\section*{Berry phase as the holonomy of parallel transport}

A system carried slowly round a loop of Hamiltonians in a nondegenerate level returns to its initial state up to a phase. Once the dynamical phase is removed, the state follows a rule of parallel transport fixed by the eigenprojector. The phase that this rule accumulates round the loop, its holonomy, is the Berry phase.

\subsection*{Premises and conventions}

\begin{itemize}
\item[(P1)] The Hilbert space has finite dimension. The Hermitian Hamiltonian $H(x)$ depends smoothly on a point $x$, with coordinates $x^\mu$, of a parameter manifold $\mathcal M$.
\item[(P2)] The eigenvalue $E(x)$ is continuous and is nondegenerate at every point of $\mathcal M$. Its projector is $P=|n\rangle\langle n|$, where $|n\rangle$ is a unit eigenvector.
\item[(P3)] A smooth path $x(s)$, $0\le s\le1$, is traversed in a time $T$, with $t=sT$. The path does not depend on $T$. The state starts as a unit eigenvector $\psi_0$ belonging to $E(x(0))$ and obeys the Schr\"odinger equation
\begin{equation}\label{eq:schr}
i\hbar\,\Psi'=TH\Psi,\qquad \Psi(0)=\psi_0 .
\end{equation}
\end{itemize}

A prime means $d/ds$, the symbol $d$ by itself is the exterior derivative on $\mathcal M$, and $\partial_\mu=\partial/\partial x^\mu$. Repeated Greek indices are summed. Scalar products are antilinear in the first argument.

The projector is smooth, because it equals $(2\pi i)^{-1}\oint(z-H)^{-1}dz$ on a small anticlockwise circle that encloses $E$ and no other eigenvalue. Hence $E=\mathrm{Tr}(PH)$ is smooth. Near any point, a smooth unit eigenvector is obtained by normalising $Pv$, with $v$ a fixed vector for which $Pv\ne0$ there. The ranges of $P(x)$ thus form a complex line bundle over $\mathcal M$, the \emph{eigenline bundle}.

The reduced resolvent is a sum over the other orthonormal eigenvectors $|k\rangle$, with energies $E_k$:
\begin{equation}\label{eq:res}
R=\sum_{k\ne n}\frac{|k\rangle\langle k|}{E_k-E},\qquad (H-E)R=1-P .
\end{equation}
It is smooth as well, since $R=(H-E+\eta P)^{-1}-P/\eta$ for any constant energy $\eta>0$.

\subsection*{Statement}

Under (P1)--(P3) the following four results hold.

\paragraph{1. Parallel transport.} There is a unique smooth curve of unit vectors $\psi(s)$ with $\psi(0)=\psi_0$ that satisfies
\begin{equation}\label{eq:par}
P\psi=\psi,\qquad \langle\psi|\psi'\rangle=0 .
\end{equation}
It is the solution of
\begin{equation}\label{eq:kato}
\psi'=[P',P]\,\psi,\qquad \psi(0)=\psi_0 .
\end{equation}

\paragraph{2. Adiabatic limit.} Remove the dynamical phase by defining
\begin{equation}\label{eq:strip}
\Phi(s)=\exp\!\left(\frac{iT}{\hbar}\int_0^sE\,dr\right)\Psi(s).
\end{equation}
Then, with $\chi=R\psi'$,
\begin{equation}\label{eq:bound}
\|\Phi(s)-\psi(s)\|\le\frac{\hbar}{T}\left(\|\chi(0)\|+\|\chi(s)\|+\int_0^s\|\chi'\|\,dr\right).
\end{equation}
In particular, $\Phi\to\psi$ uniformly in $s$ as $T\to\infty$.

\paragraph{3. Connection and holonomy.} Condition \eqref{eq:par} is parallel transport for a $U(1)$ connection on the eigenline bundle, with the real connection form
\begin{equation}\label{eq:conn}
A=i\langle n|dn\rangle .
\end{equation}
For a closed path $C$, with $x(1)=x(0)$,
\begin{equation}\label{eq:hol}
\psi(1)=e^{i\gamma}\psi(0),\qquad \gamma=\oint_CA \pmod{2\pi},
\end{equation}
where $|n\rangle$ is any smooth unit eigenvector along $C$ that returns to its initial value. The factor $e^{i\gamma}$ is independent of that choice and of the rate at which $C$ is traversed.

\paragraph{4. Curvature.} The curvature of the connection is
\begin{equation}\label{eq:curv}
F=dA=i\,\mathrm{Tr}(P\,dP\wedge dP).
\end{equation}
With $F=\tfrac12F_{\mu\nu}\,dx^\mu\wedge dx^\nu$, its components are $F_{\mu\nu}=i\,\mathrm{Tr}(P[\partial_\mu P,\partial_\nu P])$. If $C$ is the oriented boundary of a smooth disc $\Sigma$ in $\mathcal M$, then
\begin{equation}\label{eq:flux}
\gamma=\int_\Sigma F \pmod{2\pi}.
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: the two forms of the transport law.}
Differentiating $P^2=P$ gives the first identity below. Multiplying it on the left by $P$ and cancelling $PP'$ gives the second:
\begin{equation}\label{eq:proj}
P'P+PP'=P',\qquad PP'P=0 .
\end{equation}
Put $K=[P',P]$. As the commutator of two Hermitian operators, $K$ is anti-Hermitian. By \eqref{eq:proj},
\begin{equation}\label{eq:KP}
[K,P]=P'P-2PP'P+PP'=P' .
\end{equation}
Let $W(s)$ solve the linear equation $W'=KW$ with $W(0)=1$. Then $(W^\dagger)'=-W^\dagger K$, so $W^\dagger W$ is constant and $W$ is unitary. Moreover, by \eqref{eq:KP},
\begin{equation}
(W^\dagger PW)'=W^\dagger\bigl(P'-[K,P]\bigr)W=0 ,
\end{equation}
so that $P(s)W(s)=W(s)P(0)$. The solution $\psi=W\psi_0$ of \eqref{eq:kato} is therefore a unit vector with $P\psi=\psi$.

For any vector with $P\psi=\psi$, the second identity in \eqref{eq:proj} gives
\begin{equation}\label{eq:Kpsi}
K\psi=P'P\psi-PP'P\psi=P'\psi,\qquad PP'\psi=0 .
\end{equation}
The solution of \eqref{eq:kato} thus has $P\psi'=0$. Since $P=|\psi\rangle\langle\psi|$, this is $\langle\psi|\psi'\rangle=0$, and \eqref{eq:par} holds.

Conversely, let a curve of unit vectors satisfy \eqref{eq:par}. Differentiating $\psi=P\psi$ and using \eqref{eq:Kpsi} gives
\begin{equation}
\psi'=P'\psi+\psi\,\langle\psi|\psi'\rangle=P'\psi=K\psi ,
\end{equation}
which is \eqref{eq:kato}. A linear differential equation with smooth coefficients has a unique solution for a given initial value, so result 1 is proved.

\paragraph{Step 2: slow evolution approaches parallel transport.}
Substituting \eqref{eq:strip} in \eqref{eq:schr} gives
\begin{equation}\label{eq:Phi}
\Phi'=-\frac{iT}{\hbar}(H-E)\Phi .
\end{equation}
Because $P(H-E)=0$, it follows that $P\Phi'=0$ for every $T$: removal of the dynamical phase leaves no velocity along the eigenline. To compare $\Phi$ with $\psi$, write $\Phi=V\psi_0$, where $V(s)$ is the unitary propagator of \eqref{eq:Phi}, with $V(0)=1$. Its adjoint obeys
\begin{equation}\label{eq:Vdag}
(V^\dagger)'=\frac{iT}{\hbar}V^\dagger(H-E).
\end{equation}
Since $(H-E)\psi=0$, we have $(V^\dagger\psi)'=V^\dagger\psi'$. Since $P\psi'=0$, equation \eqref{eq:res} gives $\psi'=(H-E)\chi$. Combining these with \eqref{eq:Vdag},
\begin{equation}
(V^\dagger\psi)'=V^\dagger(H-E)\chi=\frac{\hbar}{iT}\,(V^\dagger)'\chi .
\end{equation}
Integration by parts from $0$ to $s$ yields
\begin{equation}\label{eq:parts}
V^\dagger(s)\psi(s)-\psi_0=\frac{\hbar}{iT}\left(V^\dagger(s)\chi(s)-\chi(0)-\int_0^sV^\dagger\chi'\,dr\right).
\end{equation}
Multiplication by the unitary $V(s)$ turns the left side into $\psi(s)-\Phi(s)$ without changing its norm. On the right side, the triangle inequality and the unitarity of $V$ give \eqref{eq:bound}. The vector $\chi$ is smooth on $[0,1]$ and does not depend on $T$, so the bracket in \eqref{eq:bound} is bounded by a constant independent of $s$ and $T$. This proves result 2.

\paragraph{Step 3: the connection and its holonomy.}
A section of the eigenline bundle has the local form $c\,|n\rangle$, with $c$ a complex function. Define its covariant derivative by differentiating and projecting back onto the eigenline, $\nabla=P\,d$. By \eqref{eq:conn}, $\langle n|dn\rangle=-iA$, so
\begin{equation}\label{eq:cov}
\nabla\bigl(c\,|n\rangle\bigr)=(dc-iAc)\,|n\rangle .
\end{equation}
Differentiating $\langle n|n\rangle=1$ shows that $\langle dn|n\rangle=-\langle n|dn\rangle$. Thus $\langle n|dn\rangle$ is imaginary and $A$ is real. A change of gauge, with $\lambda$ a real function, gives
\begin{equation}\label{eq:gauge}
|n\rangle\to e^{i\lambda}|n\rangle,\qquad A\to A-d\lambda ,
\end{equation}
which is the transformation law of a $U(1)$ connection.

The condition $P\psi'=0$ says that the covariant derivative of $\psi$ along the path vanishes. Write $\psi=c\,|n\rangle$. Then \eqref{eq:cov} gives $c'=iA_sc$, with $A_s=i\langle n|n'\rangle$, and therefore
\begin{equation}\label{eq:sol}
\psi(s)=c(0)\exp\!\left(i\int_0^sA_s\,dr\right)|n(s)\rangle .
\end{equation}

On a closed path $P(1)=P(0)$, so the unit vectors $\psi(1)$ and $\psi(0)$ lie in the same line and differ by a phase factor $e^{i\gamma}$. An eigenvector with $|n(1)\rangle=|n(0)\rangle$ exists, since $e^{-i\gamma s}\psi(s)$ is one. For any such choice, \eqref{eq:sol} at $s=1$ gives \eqref{eq:hol}. Two such choices are related by \eqref{eq:gauge} with $\lambda(1)-\lambda(0)$ a multiple of $2\pi$, so they give the same $e^{i\gamma}$.

A smooth increasing change of the parameter $s$ multiplies both sides of the differential equation \eqref{eq:kato} by the same factor. The holonomy is therefore independent of the rate of traversal, and result 3 is proved. Together with result 2 it gives, for a closed path,
\begin{equation}\label{eq:total}
\Psi(1)=\exp\!\left(-\frac{iT}{\hbar}\int_0^1E\,ds\right)e^{i\gamma}\,\psi_0+O(1/T).
\end{equation}

\paragraph{Step 4: the curvature.}
Apply the operator $d-iA$ of \eqref{eq:cov} twice. The terms in $A\wedge dc$ cancel and $A\wedge A=0$, which leaves $(d-iA)^2c=-i\,(dA)\,c$. The curvature is thus represented by the real two-form $F=dA$. In its components the second derivatives of $|n\rangle$ cancel:
\begin{equation}\label{eq:Fn}
F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu
=i\bigl(\langle\partial_\mu n|\partial_\nu n\rangle-\langle\partial_\nu n|\partial_\mu n\rangle\bigr).
\end{equation}
To express this through the projector, use $\partial_\nu P=|\partial_\nu n\rangle\langle n|+|n\rangle\langle\partial_\nu n|$ and $\langle\partial_\nu n|n\rangle=-\langle n|\partial_\nu n\rangle$. They give
\begin{equation}
(\partial_\nu P)|n\rangle=(1-P)|\partial_\nu n\rangle .
\end{equation}
The scalar product of two such vectors is
\begin{equation}\label{eq:qgt}
\mathrm{Tr}(P\,\partial_\mu P\,\partial_\nu P)
=\langle\partial_\mu n|(1-P)|\partial_\nu n\rangle
=\langle\partial_\mu n|\partial_\nu n\rangle-A_\mu A_\nu .
\end{equation}
The last term is symmetric in $\mu$ and $\nu$. Subtracting the same expression with the indices exchanged and multiplying by $i$ reproduces \eqref{eq:Fn}, which proves \eqref{eq:curv}. Since that formula contains no choice of phase, $F$ is gauge invariant and smooth on all of $\mathcal M$.

Now let $\Sigma$ be given by a smooth map of the closed unit disc into $\mathcal M$, whose boundary circle, run anticlockwise, is mapped to $C$. Choose a unit eigenvector at the centre and transport it along every radius by \eqref{eq:kato}. Solutions of this equation depend smoothly on parameters, here the Cartesian coordinates of the end point. The result is a smooth unit eigenvector on the whole disc, single-valued on its boundary. In this gauge Stokes' theorem gives $\oint_CA=\int_\Sigma F$, and \eqref{eq:hol} becomes \eqref{eq:flux}. This proves result 4.

\subsection*{A spin 1 whose axis moves on a sphere}

The nitrogen--vacancy (NV) centre in diamond is represented here by an assumed model, a spin 1 with the Hamiltonian
\begin{equation}\label{eq:nv}
H=D\,(\mathbf u\cdot\mathbf S)^2+b\,\mathbf u\cdot\mathbf S,\qquad
\mathbf u=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta).
\end{equation}
The unit vector $\mathbf u$ is the axis of the centre, and $\mathcal M$ is the unit sphere. The constant $D>0$ is the zero-field splitting, and the constant $b>0$ is the Zeeman energy of an axial magnetic field that turns with the axis. The dimensionless spin matrices refer to fixed laboratory axes. The basis $|{+1}\rangle,|0\rangle,|{-1}\rangle$ diagonalises $S_z$, with phases such that $S_x|{\pm1}\rangle=|0\rangle/\sqrt2$.

The rotation $U=e^{-i\phi S_z}e^{-i\theta S_y}$ carries $S_z$ into $US_zU^\dagger=\mathbf u\cdot\mathbf S$. Hence $H=UH_0U^\dagger$ with $H_0=DS_z^2+bS_z$, and the eigenvectors $U|m\rangle$ have energies $Dm^2+bm$. The level $m=+1$, with $E=D+b$, lies $D+b$ above $m=0$ and $2b$ above $m=-1$, so (P2) holds. Choose
\begin{equation}\label{eq:n}
|n\rangle=e^{i\phi}U|{+1}\rangle=
\begin{pmatrix}\cos^2(\theta/2)\\ e^{i\phi}\sin\theta/\sqrt2\\ e^{2i\phi}\sin^2(\theta/2)\end{pmatrix},
\end{equation}
which is smooth except at the south pole. The phases of its components do not depend on $\theta$, so $\langle n|\partial_\theta n\rangle$ is real as well as imaginary, and $A_\theta=0$. Differentiation with respect to $\phi$ gives $A_\phi=-\tfrac12\sin^2\theta-2\sin^4(\theta/2)$. Therefore
\begin{equation}\label{eq:AF}
A=-(1-\cos\theta)\,d\phi,\qquad F=-\sin\theta\,d\theta\wedge d\phi .
\end{equation}
The curvature is minus the area form of the sphere, at the south pole too by continuity. By \eqref{eq:flux},
\begin{equation}\label{eq:solid}
\gamma=-\Omega\pmod{2\pi},
\end{equation}
where $\Omega$ is the enclosed solid angle, counted positive when the loop runs anticlockwise round it as seen from outside. The signed solid angle of the complementary region differs from $\Omega$ by $\pm4\pi$ and gives the same $e^{i\gamma}$. Neither $D$ nor $b$ enters.

\paragraph{A circle of latitude.}
Take $\theta=\theta_0$ and $\phi=2\pi s$, so that $\Omega=2\pi(1-\cos\theta_0)$. Along this path
\begin{equation}\label{eq:L}
U'=-2\pi i\,UL,\qquad L=\cos\theta_0\,S_z-\sin\theta_0\,S_x .
\end{equation}
With $\psi_0=|n(0)\rangle$, equation \eqref{eq:sol} gives $\psi=e^{2\pi is\cos\theta_0}U|{+1}\rangle$. Differentiating this expression inserts the operator $2\pi i(\cos\theta_0-L)$ to the right of $U$, and
\begin{equation}
\begin{aligned}
(\cos\theta_0-L)|{+1}\rangle&=\frac{\sin\theta_0}{\sqrt2}\,|0\rangle,\\
(\cos\theta_0-L)|0\rangle&=\cos\theta_0\,|0\rangle+\frac{\sin\theta_0}{\sqrt2}\bigl(|{+1}\rangle+|{-1}\rangle\bigr).
\end{aligned}
\end{equation}
The first line shows that $\psi'$ is proportional to $U|0\rangle$, on which $R$ acts as $-1/E$. Thus
\begin{equation}
\chi=-\frac{i\sqrt2\,\pi\sin\theta_0}{E}\,e^{2\pi is\cos\theta_0}\,U|0\rangle .
\end{equation}
The vector in the second line has unit norm, so $\|\chi'\|=2\pi\|\chi\|$. At $s=1$ the bound \eqref{eq:bound} becomes
\begin{equation}\label{eq:eps}
\|\Phi(1)-e^{i\gamma}\psi_0\|\le\varepsilon=\frac{2\sqrt2\,\pi(1+\pi)\,\hbar\sin\theta_0}{ET}.
\end{equation}

The motion at finite $T$ can be solved on this path. Putting $\Phi=U\xi$ in \eqref{eq:Phi} and using \eqref{eq:L} gives $\xi'=-iG\xi$, with the constant Hermitian matrix
\begin{equation}\label{eq:G}
G=\frac{T}{\hbar}(H_0-E)-2\pi L .
\end{equation}
For spin 1, $e^{-2\pi iS_z}=1$, so $U(1)=U(0)$ and
\begin{equation}\label{eq:amp}
\Phi(1)=U(0)\,e^{-iG}|{+1}\rangle,\qquad
\langle\psi_0|\Phi(1)\rangle=\langle{+1}|e^{-iG}|{+1}\rangle .
\end{equation}

\subsection*{Numerical illustration}

Take the assumed model parameters $D/h=3$~GHz and $b/h=0.3$~GHz, with $h=2\pi\hbar$; the results below are those of the model. Let the axis go once round the circle $\theta_0=\pi/6$ in the time $T=1000$~ns. The solid angle is $\Omega=0.8418$~sr, and the holonomy angle \eqref{eq:solid} is
\begin{equation}
\gamma=-0.841787\ \mathrm{rad}.
\end{equation}
The dynamical phase $-ET/\hbar$ amounts to $ET/h=3300$ full turns. After its removal, the matrix exponential in \eqref{eq:amp} gives
\begin{equation}
\arg\langle\psi_0|\Phi(1)\rangle=-0.842025\ \mathrm{rad},
\end{equation}
which differs from $\gamma$ by $0.000238$~rad in magnitude. The distance between the evolved state and the parallel-transported state is $\|\Phi(1)-e^{i\gamma}\psi_0\|=0.000254$, below the bound $\varepsilon=0.000887$ of \eqref{eq:eps}.

The approach to parallel transport proved in Step 2 is already visible for much faster circuits. The figure shows the distance $\|\Phi(1)-e^{i\gamma}\psi_0\|$ and the phase error $|\arg\langle\psi_0|\Phi(1)\rangle-\gamma|$, both obtained from \eqref{eq:amp}, against $T$ for $\theta_0=\pi/6$, $D/h=3$~GHz and $b/h=0.3$~GHz. Both decrease overall as the traversal slows, the distance with superposed oscillations, and both stay below the bound $\varepsilon$, which falls as $1/T$.

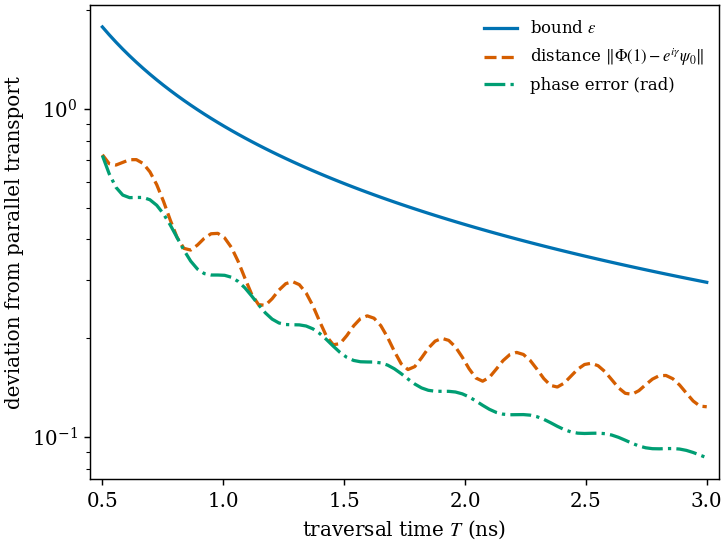

